# The velocity error hidden in a position error

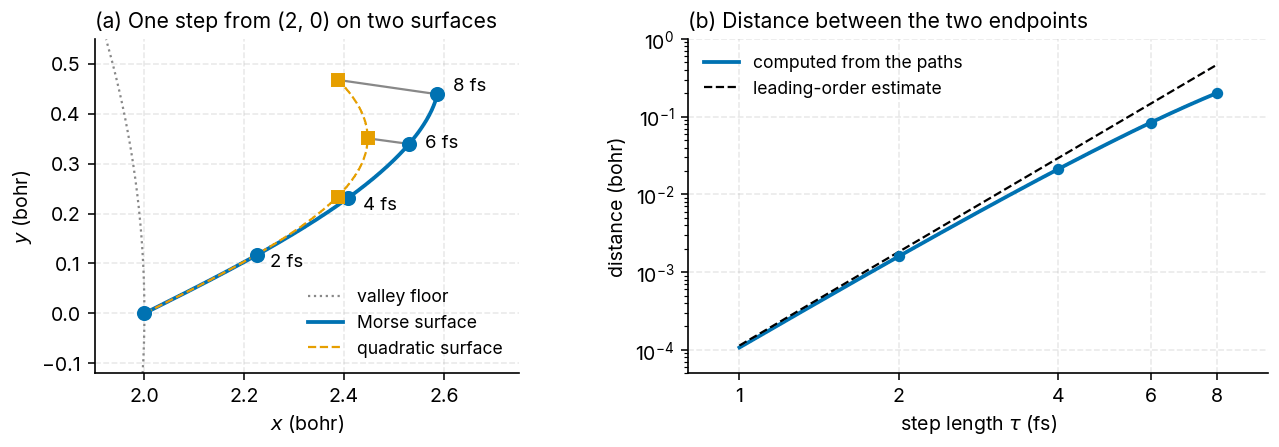

A classical particle moves on a model Morse surface (blue) and on the quadratic surface that matches its energy, gradient and curvature at the start (orange). Grey bars in panel (a) join positions at equal times; panel (b) plots the length $d$ of such a bar against the step length $\tau$.

## Reading a velocity from a slope

At short steps the blue curve in (b) stays close to the dashed line, which follows $d\propto\tau^4$. The separation also keeps a nearly fixed direction there, so the two velocities differ by

$$\Delta v\approx\frac{\mathrm{d}d}{\mathrm{d}\tau}\approx\frac{4d}{\tau}.$$

Read $d$ at the 2 fs point and double it: that is $\Delta v$ in bohr/fs. Compared with the starting speed, 0.13 bohr/fs, it should come to roughly 2%.

## What the next step inherits

Left to act unchanged for another $\tau$, this mismatch would add $\Delta v\,\tau\approx4d$, four times the gap already present.

Since $\Delta v$ scales as $\tau^3$, halving the step cuts it eightfold, but a fixed time then holds twice as many steps. If the motion amplifies earlier errors only by a bounded factor, the accumulated error falls just fourfold. Chaining fourth-order endpoints gives a second-order trajectory.